\section*{Best bus coupling for extracted photon pairs}

\subsection*{Statement}

A ring resonator is coupled to one bus waveguide and driven on resonance by a weak continuous pump. Spontaneous four-wave mixing turns two pump photons into one signal and one idler photon. Let $\kappa_0$ be the intrinsic energy decay rate, $\kappa_e$ the decay rate into the bus, and $\kappa=\kappa_0+\kappa_e$, with the same values for the pump, signal and idler modes. At fixed input power $P$, the rate of pairs with both photons delivered to the bus is
\begin{equation}
R=32\,g^2\Phi^2\,\frac{\kappa_e^4}{(\kappa_e+\kappa_0)^7},\qquad \Phi=\frac{P}{\hbar\omega_p},
\label{eq:rate}
\end{equation}
where $g$ is the nonlinear coupling rate defined in the proof and $\omega_p$ is the pump angular frequency. The rate peaks at
\begin{equation}
\kappa_e=\tfrac43\,\kappa_0,\qquad \eta=\frac{\kappa_e}{\kappa}=\frac47,
\label{eq:opt}
\end{equation}
where $\eta$ is the escape efficiency per photon. Both photons of a pair escape with probability $\eta^2=16/49$.

The premises are: linear loss, vacuum inputs at signal and idler, distinct signal and idler modes with $\omega_s+\omega_i=2\omega_p$, a value of $g$ independent of $\kappa_e$, and lowest nonvanishing order in $P$.

\subsection*{Proof}

\textbf{Pump.} The pump amplitude $a$, normalised so that $N=|a|^2$ is the photon number, obeys
\begin{equation}
\dot a=-\frac{\kappa}{2}a+\sqrt{\kappa_e\Phi}
\quad\Longrightarrow\quad
N=\frac{4\kappa_e\Phi}{\kappa^2}
\label{eq:pump}
\end{equation}
in the steady state.

\textbf{Pair generation.} The interaction is $H=\hbar g\,(a^2b_s^\dagger b_i^\dagger+\mathrm{h.c.})$. With the pump classical and its phase chosen so that $a^2$ is real and positive, the pair coupling is $G=gN$. Write $n$ for the mean photon number in either pair mode and $\mu=\langle b_sb_i\rangle$. Then
\begin{equation}
\dot\mu=-\kappa\mu-iG(1+2n),\qquad
\dot n=-\kappa n+iG(\mu-\mu^*).
\end{equation}
To lowest order in $G$ the steady state has $\mu=-iG/\kappa$ and $n=2G^2/\kappa^2$. Each mode loses photons at the rate $\kappa n$, so pairs are generated at the rate $2G^2/\kappa$.

\textbf{Escape.} Each photon enters the bus with probability $\kappa_e/\kappa$, independently of its partner. Hence
\begin{equation}
R=\frac{2G^2}{\kappa}\left(\frac{\kappa_e}{\kappa}\right)^2
=2g^2N^2\,\frac{\kappa_e^2}{\kappa^3}.
\label{eq:chain}
\end{equation}
Inserting \eqref{eq:pump} gives \eqref{eq:rate}.

\textbf{Maximum.} With $x=\kappa_e/\kappa_0$,
\begin{equation}
\frac{d\ln R}{dx}=\frac4x-\frac7{1+x}=\frac{4-3x}{x(1+x)}.
\end{equation}
The slope is positive below $x=4/3$ and negative above it, which proves \eqref{eq:opt}. $\blacksquare$

\subsection*{Question of response}

A thin-film lithium niobate ring has an intrinsic quality factor $Q_0=\omega_p/\kappa_0$ of 2.0 million at a pump vacuum wavelength of 1550 nm. Its coupling is set to the optimum \eqref{eq:opt}. Thus $\kappa_0/2\pi$ is 96.7 MHz, $\kappa_e/2\pi$ is 129 MHz, and the loaded quality factor $\omega_p/\kappa$ is 0.857 million. Starting from this ring, one condition is changed at a time. How does the delivered pair rate or the best coupling respond?

\begin{enumerate}
\item[(a)] The intrinsic quality factor is halved, with $\kappa_e$ and $P$ fixed.
\item[(b)] The bus coupling is raised to $\kappa_e=4\kappa_0$, with $P$ fixed.
\item[(c)] The circulating pump photon number $N$ is held fixed instead of $P$.
\item[(d)] The pair process uses one pump photon instead of two, with $P$ fixed.
\end{enumerate}

\subsection*{Prediction by reasoning}

\textbf{(a)} The rate falls. Extra loss lowers the pump photon number, the generation rate at a given pump photon number, and the escape probability. The best $\kappa_e$ rises, because it is proportional to $\kappa_0$.

\textbf{(b)} The rate falls, although each photon escapes more easily. The ring starts at the maximum, so any change of $\kappa_e$ alone lowers $R$.

\textbf{(c)} The best coupling rises. By \eqref{eq:pump}, $N$ at fixed power decreases with $\kappa_e$ once $\kappa_e>\kappa_0$, and the starting ring lies in that region. At the old optimum this decrease balances the growth of the remaining factor $\kappa_e^2/\kappa^3$ in \eqref{eq:chain}. Holding $N$ fixed removes the decrease and leaves the growth.

\textbf{(d)} The best coupling rises again. The rate now contains $N$ in place of $N^2$, so half of the opposing logarithmic slope is removed. The shift is smaller than in (c).

\subsection*{Prediction by calculation}

\textbf{(a)} Halving $Q_0$ doubles $\kappa_0$. In units of the original $\kappa_0$, the total rate $\kappa$ grows from $7/3$ to $10/3$, and
\begin{equation}
\frac{R'}{R}=\left(\frac7{10}\right)^7.
\end{equation}
The delivered rate drops to 8.24 percent of its starting value. Of the seven powers, four come from $N^2$, one from pair generation and two from escape. Doubling $\kappa_e$ as well restores the optimum ratio. Since the peak value of \eqref{eq:rate} scales as $\kappa_0^{-3}$, the rate is then $1/8$ of the starting value, a factor of 1.52 above that of the unadjusted ring.

\textbf{(b)} The escape efficiency rises from $4/7$ to $4/5$, which multiplies the probability that both photons escape by 1.96. The generation rate, proportional to $\kappa_e^2/\kappa^5$, is multiplied by 0.199. Together,
\begin{equation}
\frac{R'}{R}=3^4\left(\frac{7}{15}\right)^7,
\end{equation}
so the delivered rate drops to 39.0 percent of its starting value.

\textbf{(c)} At fixed $N$, \eqref{eq:chain} gives $R\propto\kappa_e^2/\kappa^3$. Its logarithmic slope in $x$ is
\begin{equation}
\frac2x-\frac3{1+x}=\frac{2-x}{x(1+x)},
\end{equation}
so the best coupling moves from $\tfrac43\kappa_0$ to $2\kappa_0$, and $\eta$ from $4/7$ to $2/3$. Moving the ring to the new optimum raises the rate by 5.86 percent. By \eqref{eq:pump}, the input power must rise by 10.2 percent to keep $N$ unchanged.

\textbf{(d)} Let a pump mode at $\omega_p=\omega_s+\omega_i$ have the same $\kappa_0$ and $\kappa_e$ as the pair modes. The interaction becomes $\hbar g_1(a\,b_s^\dagger b_i^\dagger+\mathrm{h.c.})$, with coupling rate $g_1$, so $G=g_1\sqrt N$. The generation and escape steps are unchanged and give
\begin{equation}
R_1=2g_1^2N\,\frac{\kappa_e^2}{\kappa^3}
=8g_1^2\Phi\,\frac{\kappa_e^3}{\kappa^5}.
\end{equation}
The logarithmic slope in $x$ is
\begin{equation}
\frac3x-\frac5{1+x}=\frac{3-2x}{x(1+x)},
\end{equation}
so the best coupling is $\tfrac32\kappa_0$ with $\eta=3/5$. For this process, moving the coupling from $\tfrac43\kappa_0$ to $\tfrac32\kappa_0$ raises the delivered rate by 0.842 percent.

The plot below shows the delivered pair rate against $\kappa_e/\kappa_0$ at fixed $\kappa_0$ for the original process at fixed $P$, the process with one pump photon at fixed $P$, and the original process at fixed $N$, each divided by its own maximum. In this order the best coupling moves to the right, away from the starting ring at $\kappa_e/\kappa_0=4/3$, and the fall at stronger coupling becomes gentler.

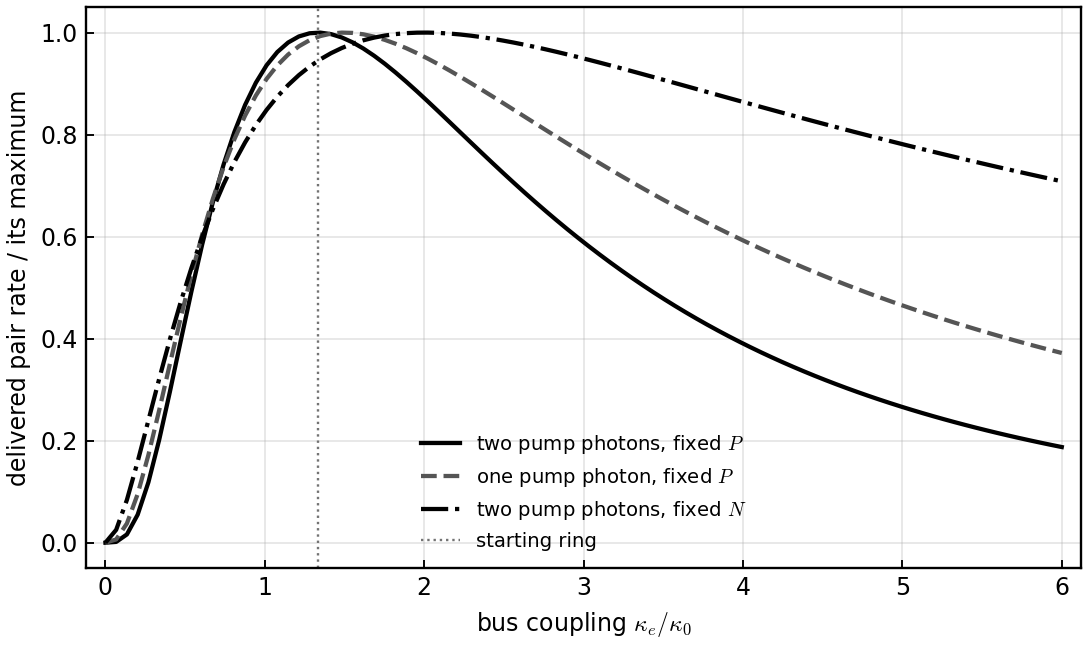

